# Choosing α for a model without β

You need a compact Hamiltonian for three electrons in a d shell, without spin-orbit coupling. The parameter $\alpha$ multiplies $L(L+1)$. A second correction, $\beta$, multiplies an operator tied to rotations among the five d orbitals, and your program has no place for it, so $\beta = 0$. Choose $\alpha$ so that the root-mean-square misfit stays below 0.85 mEh per state.

The map compares each choice with a complete model Hamiltonian matrix built from round parameter values. At every point the mean energy and the two Coulomb parameters are refitted, and a small three-electron term is left out.

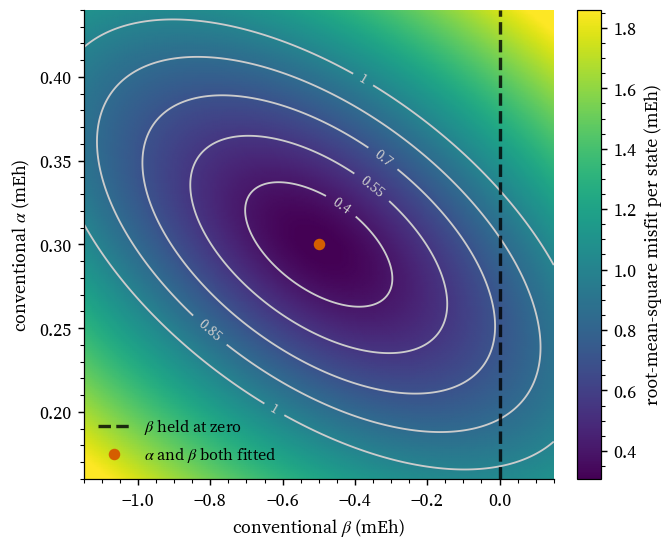

## The choice and its margin

You may move only along the dashed line. One closed contour stops just short of it on the left. The height of that contour's right-hand tip marks the best setting:

$$\alpha \approx 0.25\ \text{mEh}.$$

For the margin, follow the 0.85 contour to its two crossings with the dashed line. They lie about 0.05 mEh above and below the choice, so the specification is

$$\alpha = 0.25 \pm 0.05\ \text{mEh}.$$

Now carry the orange point's $\alpha$ horizontally to the dashed line. It lands almost at the upper crossing: the best value from the two-parameter fit would use up nearly the whole margin. The two operators overlap, so when $\beta$ is removed, $\alpha$ has to take over part of its work.

## How much of β can't be replaced?

The retuned parameters imitate only part of the missing $\beta$ term. The size of the rest, $r$, isn't plotted, but you can estimate it. In this model the rest is orthogonal, as a matrix, to what the omitted three-electron term leaves behind, so their mean squares add:

$$r \approx \sqrt{m^2 - (0.30\ \text{mEh})^2}.$$

Here 0.30 mEh is the misfit at the orange point, and $m$ is the label of the contour that almost touches the dashed line. Read it and insert it: you should find $r$ a little above 0.6 mEh.

This also tells you how strong a $\beta$ term the compact model could survive. The limit of 0.85 mEh leaves room for

$$\sqrt{0.85^2 - 0.30^2} \approx 0.80\ \text{mEh}.$$

Since $r$ grows in proportion to $|\beta|$, the present strength of 0.5 mEh could rise to roughly 0.6 mEh before even the best $\alpha$ failed. Check this on the map: measure the horizontal distance from the orange point to the right-hand tip of the 0.85 contour.

Both margins hold for a fit to the whole matrix. A fit to energy levels alone weighs the errors differently and needs its own map.